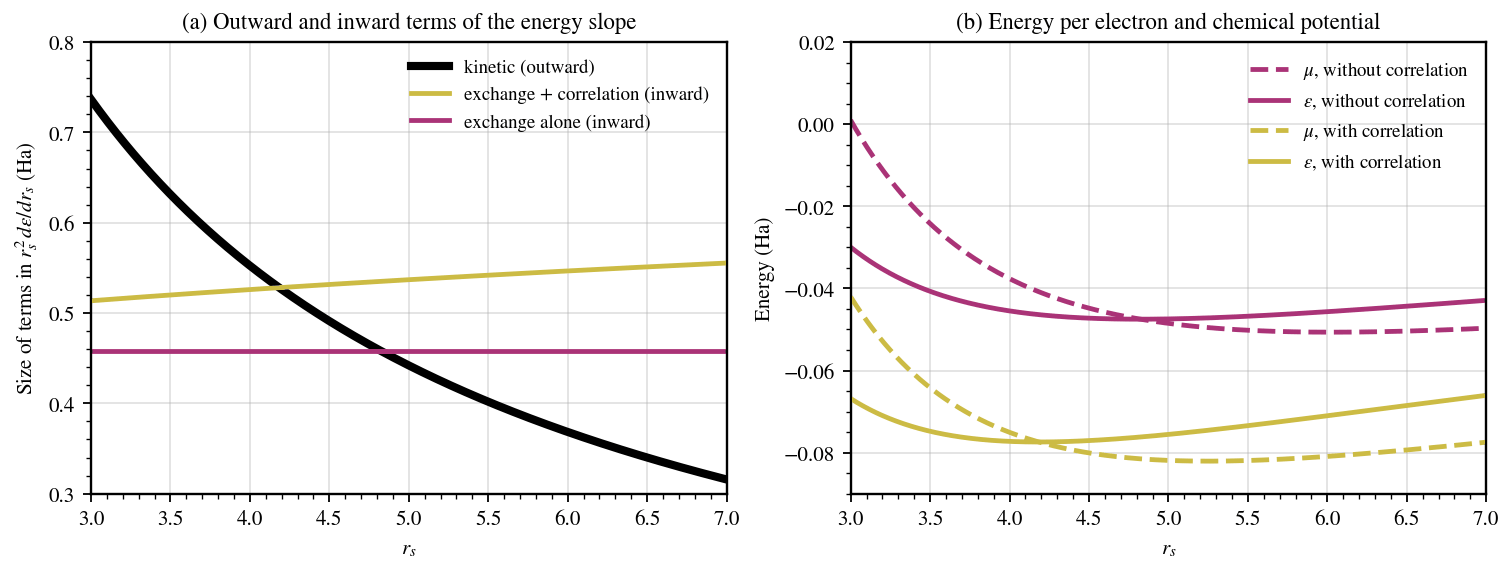

An electron gas with equal numbers of both spins sits in a uniform positive background that expands with it. The energies come from a model whose correlation part is a fit to quantum Monte Carlo results. Here $r_s$ is the radius, in bohr radii $a_0$, of a sphere holding one electron on average, so the density is $n = 3/(4\pi r_s^3)$ in $a_0^{-3}$.

The gas is stretched slowly and stays uniform. Its pressure is $p = n(\mu-\varepsilon)$, where $\varepsilon$ is the energy per electron and $\mu$ the chemical potential. Negative pressure means tension.

**With correlation included, what is the greatest tension the gas reaches in the range drawn?** Use $1\ \text{Ha}/a_0^3 = 2.94\times10^4$ GPa.

- **A.** 0.16 GPa
- **B.** 0.23 GPa
- **C.** 0.36 GPa
- **D.** 4.0 GPa

**Answer: C.**

At fixed temperature, $dp = n\,d\mu$. Pressure and chemical potential therefore reach their minimum at the same density, and the place to read is the bottom of the yellow dashed curve in panel (b), near $r_s = 5.25$. There $n \approx 0.00165\,a_0^{-3}$, and the yellow solid curve lies about 0.0075 Ha above the dashed one. The tension is

$$0.00165 \times 0.0075 \times 2.94\times10^4 \approx 0.36\ \text{GPa}.$$

The flat minimum makes $r_s$ hard to read exactly, but this matters little: the tension is also stationary there.

**Why the others fail**

- **A** follows the same steps on the magenta pair, which leaves out correlation. That gas has its minimum of $\mu$ at a lower density and a smaller gap between its curves.
- **B** uses the right edge of the panel, where the yellow dashed curve lies furthest below the solid one. The energy difference is larger there than at the minimum of $\mu$, but the density has fallen to less than half its value at that minimum.
- **D** multiplies $n$ by the depth of $\mu$ below zero instead of its distance from $\varepsilon$. That recipe would give tension even where the two yellow curves cross, and there the pressure is zero.